# Appendix: Exponential band tail from alloy disorder in an m-plane InGaN well

## 1. Premises and conventions

The well normal is $z$, and $\boldsymbol\rho=(\rho_1,\rho_2)$ lies in the plane. Hole energy is counted positive into the valence band. Its zero is the edge of the lowest hole subband at the mean indium fraction $x$. A tail state at depth $\varepsilon>0$ thus has hole energy $-\varepsilon$ and lies in the gap. The premises are:

1. The holes occupy one parabolic band with in-plane masses $m_1$ and $m_2$ along the principal axes. They stay in the lowest subband, whose envelope $\chi(z)$ is real and normalised, $\int\chi^2dz=1$.
2. Each cation site, of volume $v$, holds indium with probability $x$, independently of the other sites.
3. The valence-band edge moves with composition at the rate $a$. A composition excess $\delta x$ gives the hole the potential energy $-a\,\delta x$.
4. The disorder is replaced by a Gaussian field with the same mean and covariance. The field is smoothed over an in-plane length $\eta$, which goes to zero at the end.

The result to be derived is that the number of states at depth $\varepsilon$ varies, up to a prefactor, as

$$
e^{-\varepsilon/E_0},\qquad E_0=\frac{mG}{\kappa\hbar^2},\qquad m=\sqrt{m_1m_2},
$$

$$
G=a^2x(1-x)\,v\int\chi^4dz .
$$

Here $\kappa$ is a pure number, found in Section 4 to be 5.85.

## 2. The in-plane disorder

Let $c_j=1$ if site $j$, at $(\boldsymbol\rho_j,z_j)$, holds indium, and $c_j=0$ otherwise. On the scale of the envelope, $\delta x=v\sum_j(c_j-x)\,\delta^3(\mathbf r-\mathbf r_j)$. Averaging $-a\,\delta x$ over $\chi^2$ gives the in-plane potential

$$
U(\boldsymbol\rho)=-a v\sum_j (c_j-x)\,\chi^2(z_j)\,\delta^2(\boldsymbol\rho-\boldsymbol\rho_j).
$$

Its mean is zero. The variance of one occupation is $x(1-x)^2+(1-x)x^2=x(1-x)$, and different sites are uncorrelated. With the sum over sites replaced by $\int d^3r/v$, the covariance is

$$
\langle U(\boldsymbol\rho)U(\boldsymbol\rho')\rangle
=a^2v^2x(1-x)\int\frac{d^2\rho''dz}{v}\,\chi^4(z)\,\delta^2(\boldsymbol\rho-\boldsymbol\rho'')\,\delta^2(\boldsymbol\rho'-\boldsymbol\rho'')
=G\,\delta^2(\boldsymbol\rho-\boldsymbol\rho').
$$

**Anisotropic masses.** Set $\rho_i=\sqrt{m/m_i}\,s_i$ with $m=\sqrt{m_1m_2}$. Then $m_i^{-1}\partial^2/\partial\rho_i^2=m^{-1}\partial^2/\partial s_i^2$, so the kinetic energy becomes isotropic with mass $m$. The Jacobian is $m/\sqrt{m_1m_2}=1$, so the covariance keeps the strength $G$. The problem is now

$$
H=-\frac{\hbar^2}{2m}\nabla_s^2+U(\mathbf s),\qquad \langle U(\mathbf s)U(\mathbf s')\rangle=G\,\delta^2(\mathbf s-\mathbf s').
$$

## 3. From the density of states to a minimisation

Take a bounded sample of area $\Omega$ whose wave functions vanish at the boundary. Write the smoothed disorder as $U=\sqrt G\,k_\eta*w$. Here $w$ is white noise of unit strength on the plane, and $k_\eta\ge0$ is a smooth kernel of width $\eta$ and unit integral. Let $\lambda(U)$ be the lowest level and $n$ the number of levels at or below $-\varepsilon$. The mean number of such states per area is $\mathcal N(\varepsilon)=\langle n\rangle/\Omega$.

**Probability of a deep level.** The lowest level is continuous in the potential, since $|\lambda(U)-\lambda(U')|\le\max|U-U'|$. The large-deviation principle for Gaussian fields of small amplitude therefore applies at fixed $\eta$ and $\Omega$:

$$
\lim_{G\to0}G\ln P(\lambda\le-\varepsilon)=-I(\varepsilon),\qquad
I(\varepsilon)=\inf\Big\{\tfrac12\!\int w^2d^2s:\ \lambda(k_\eta*w)\le-\varepsilon\Big\}.
\tag{1}
$$

The limit exists because $I$ is continuous. To see this, let $V=k_\eta*w$ have $\lambda(V)\le-\varepsilon$, with ground state $\psi$ of kinetic energy $T>0$. In the potential $(1+\delta)V$, with $\delta>0$, the same $\psi$ has energy $(1+\delta)\lambda(V)-\delta T<-(1+\delta)\varepsilon$. Hence $I(\varepsilon)\le I((1+\delta)\varepsilon)\le(1+\delta)^2I(\varepsilon)$.

**Mean number of levels.** Since $n\ge1$ when $\lambda\le-\varepsilon$, we have $\langle n\rangle\ge P$. Hölder's inequality gives, for every $q>1$,

$$
\langle n\rangle\le\langle n^q\rangle^{1/q}P^{\,1-1/q}.
$$

The number $n$ is at most the number of kinetic-energy levels below $\max|U|$. In two dimensions that number is bounded by a constant times $1+\max|U|$. All moments of $\max|U|$ are finite for a continuous Gaussian field on a bounded closed sample, and they stay bounded as $G\to0$. Letting $G\to0$ and then $q\to\infty$ shows that $G\ln\mathcal N$ has the same limit $-I(\varepsilon)$ as $G\ln P$.

## 4. The cheapest potential well

**Lower bound.** Let $V=k_\eta*w$ have a level at or below $-\varepsilon$. Then a real normalised $\psi$, extended by zero outside the sample, satisfies

$$
-\int V\psi^2d^2s\ \ge\ \varepsilon+T,\qquad T=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^2s .
$$

The Cauchy–Schwarz inequality gives

$$
\int V^2d^2s\ \ge\ \frac{\left(\int V\psi^2d^2s\right)^2}{\int\psi^4d^2s}\ \ge\ \frac{(\varepsilon+T)^2}{\int\psi^4d^2s}.
\tag{2}
$$

The Gagliardo–Nirenberg inequality in the plane bounds the denominator. For every square-integrable $u$ with square-integrable gradient,

$$
\int u^4\,d^2s\le\frac1\kappa\int|\nabla u|^2d^2s\int u^2d^2s .
\tag{3}
$$

Let $\kappa$ denote the largest constant for which (3) holds. For $u=\psi$ it reads $\int\psi^4d^2s\le 2mT/(\kappa\hbar^2)$. Inserted in (2), this yields

$$
\int V^2d^2s\ \ge\ \frac{\kappa\hbar^2}{2m}\,\frac{(\varepsilon+T)^2}{T}\ \ge\ \frac{2\kappa\hbar^2\varepsilon}{m},
\tag{4}
$$

because $(\varepsilon+T)^2-4\varepsilon T=(\varepsilon-T)^2\ge0$. Smoothing with a non-negative kernel of unit integral does not increase the square integral, so $\int w^2d^2s\ge\int V^2d^2s$. Hence $I(\varepsilon)\ge\kappa\hbar^2\varepsilon/m$ for every $\eta$ and $\Omega$.

**The constant.** By Weinstein's theorem, equality in (3) is reached by the positive, radial, decaying solution $f(r)$ of

$$
f''+\frac{f'}r-f+f^3=0 .
\tag{5}
$$

Define $N=\int f^2d^2r$, $K=\int|\nabla f|^2d^2r$ and $Q=\int f^4d^2r$. Two relations follow from (5).

- Multiplying by $f$ and integrating over the plane gives $K+N=Q$.
- Multiplying by $r^2f'$ and integrating over $r$ from 0 to $\infty$ gives three terms. The first is $\int(rf')'(rf')\,dr=\tfrac12\big[(rf')^2\big]_0^\infty=0$. The second is $-\int r^2ff'dr=\int f^2r\,dr$. The third is $\int r^2f^3f'dr=-\tfrac12\int f^4r\,dr$. Their sum vanishes, so $N=Q/2$.

Therefore $K=N$, $Q=2N$ and

$$
\kappa=\frac{KN}{Q}=\frac N2 .
\tag{6}
$$

**The bound is attained on the plane.** Put $\ell=\hbar/\sqrt{2m\varepsilon}$ and

$$
V_\varepsilon(\mathbf s)=-\varepsilon f^2(s/\ell),\qquad \psi(\mathbf s)=\frac{f(s/\ell)}{\ell\sqrt N}.
$$

Equation (5) gives $H\psi=-\varepsilon\psi$, and $\psi$ is the ground state because it has no zero. The square integral is

$$
\int V_\varepsilon^2d^2s=\varepsilon^2\ell^2Q=\frac{\hbar^2\varepsilon}{2m}\,2N=\frac{2\kappa\hbar^2\varepsilon}{m},
$$

which is the right-hand side of (4).

**Upper bound for the smoothed sample.** Choose $\varepsilon'>\varepsilon$ and $w=V_{\varepsilon'}$. As $\Omega$ grows to fill the plane and $\eta\to0$, the lowest level of $k_\eta*V_{\varepsilon'}$ tends to $-\varepsilon'$, so it falls below $-\varepsilon$. Then $I(\varepsilon)\le\kappa\hbar^2\varepsilon'/m$. Letting $\varepsilon'\to\varepsilon$ and combining with the lower bound,

$$
\lim_{\eta\to0,\ \Omega\to\infty}\ \lim_{G\to0}\ G\ln\mathcal N(\varepsilon)=-\frac{\kappa\hbar^2\varepsilon}{m}.
\tag{7}
$$

At leading exponential order this is $\mathcal N\sim e^{-\varepsilon/E_0}$ with $E_0=mG/(\kappa\hbar^2)$. The limit $G\to0$ at fixed $\varepsilon$ means $\varepsilon/E_0\to\infty$, which is the meaning of a deep state here. The number of states between $\varepsilon$ and $\varepsilon+\Delta$, for fixed $\Delta>0$, is the difference of two such terms. The second is smaller by $e^{-\Delta/E_0}$ at this order, so the density of states averaged over that interval has the same exponent. Equation (7) leaves the prefactor undetermined.

**Value of $\kappa$.** By (3), each trial function gives an upper bound $\kappa\le KN/Q$, where the three integrals are taken with that function. A single Gaussian gives $2\pi$. For a closer value, expand

$$
f(r)=\sum_{i=0}^{4}C_i\,e^{-\alpha_ir^2},\qquad \alpha_i=\frac{2^i}{8}.
$$

Projected on the same five Gaussians, (5) becomes

$$
\sum_jA_{ij}C_j=\sum_{jkl}\frac{\pi\,C_jC_kC_l}{\alpha_i+\alpha_j+\alpha_k+\alpha_l},\qquad
A_{ij}=\frac{4\pi\alpha_i\alpha_j}{(\alpha_i+\alpha_j)^2}+\frac{\pi}{\alpha_i+\alpha_j}.
$$

Start from the Gaussian with $\alpha_2$. Insert the current $C$ on the right, solve for a new $C$ on the left, and rescale. After ten such steps the amplitude is fixed by $K+N=Q$. The resulting ratio is $KN/Q=$ 5.85, which is the value used for $\kappa$. As a check on $f$, the operator $-\nabla^2-f^2$ on a radial finite-difference grid has the lowest eigenvalue −1.001, while (5) requires $-1$.

## 5. Composition of the optimum well

Many composition profiles $\delta x(\boldsymbol\rho,z)$ give the same $U=-a\int\chi^2\delta x\,dz$. The Gaussian weight favours the one with the least $\int\delta x^2dz$. By the Cauchy–Schwarz inequality it is proportional to $\chi^2$:

$$
\delta x(\boldsymbol\rho,z)=-\frac{U(\boldsymbol\rho)\,\chi^2(z)}{a\int\chi^4dz'} .
\tag{8}
$$

Without a built-in field and with impenetrable barriers at $z=0$ and $z=L$, the lowest envelope is $\chi=\sqrt{2/L}\,\sin(\pi z/L)$. Then

$$
\int_0^L\chi^4dz=\frac4{L^2}\cdot\frac{3L}8=\frac3{2L},\qquad
G=\frac{3a^2x(1-x)v}{2L}.
$$

The largest value of $\chi^2/\int\chi^4dz$ is $(2/L)(2L/3)=4/3$. Equation (8) with $U=V_\varepsilon$ gives the peak composition excess

$$
\delta x_{\max}=\frac{4\,\varepsilon f^2(0)}{3a}.
\tag{9}
$$

## 6. Numerical illustration: holes in an m-plane InGaN well

Consider a model well of width $L=$ 3 nm and indium fraction $x=$ 0.15, without built-in field and with impenetrable barriers. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Valence-edge slope $a$ | 0.6 eV |
| Volume per cation $v$ | 0.024 nm³ |
| In-plane mass $m_1$ | 1.5 electron masses |
| In-plane mass $m_2$ | 0.6 electron masses |

The mass entering the tail is $m=\sqrt{m_1m_2}=$ 0.949 electron masses. The disorder strength is $G=$ 551 meV² nm². The tail energy of the model follows:

$$
E_0=\frac{mG}{\kappa\hbar^2}
$$

gives $E_0=$ 1.17 meV. The exponential factor drops by a factor of ten for each additional depth $E_0\ln10=$ 2.70 meV.

At a depth of $\varepsilon=$ 6 meV the exponent is $\varepsilon/E_0=$ 5.12, and the exponential factor is 0.0060. The optimum well has the length scales $\hbar/\sqrt{2m_i\varepsilon}$, equal to 2.06 nm along axis 1 and 3.25 nm along axis 2. Both exceed the cation spacing $v^{1/3}=$ 0.288 nm. By (9) its peak composition excess is 0.064, which is less than $x$. These values belong to the model well defined by the assumed parameters.

How does the indium excess of the optimum well spread along the two in-plane axes? The figure shows $\delta x$ from (8) in the mid-plane $z=L/2$, along lines through the well centre, for $\varepsilon=$ 6 meV, $a=$ 0.6 eV and the masses of the table. Both profiles have the same peak, but the one along axis 2, the direction of the lighter mass, is wider by the factor $\sqrt{m_1/m_2}=$ 1.58.

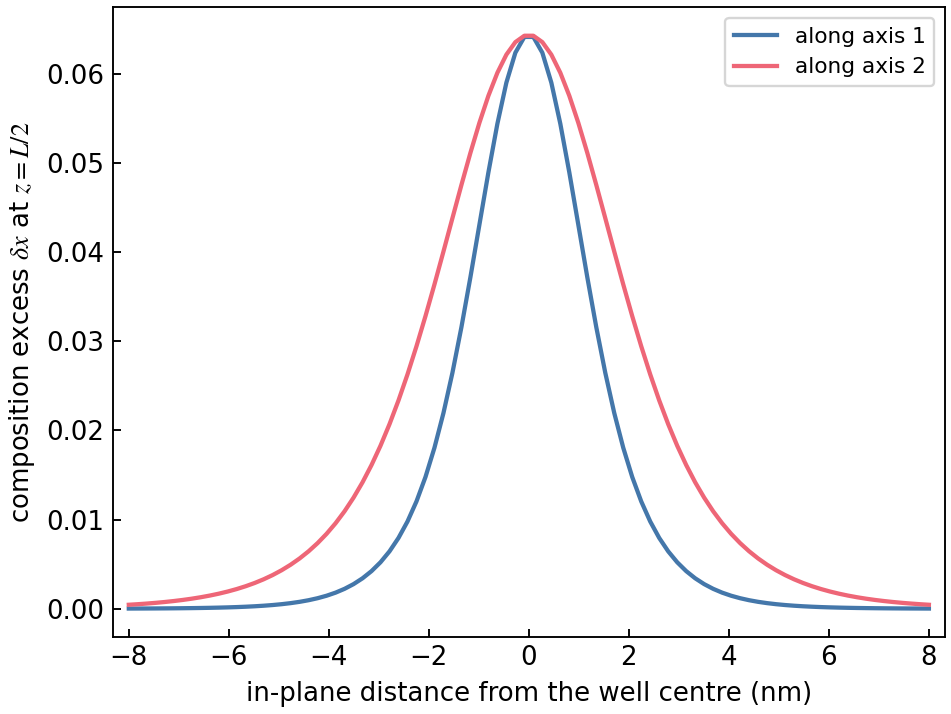

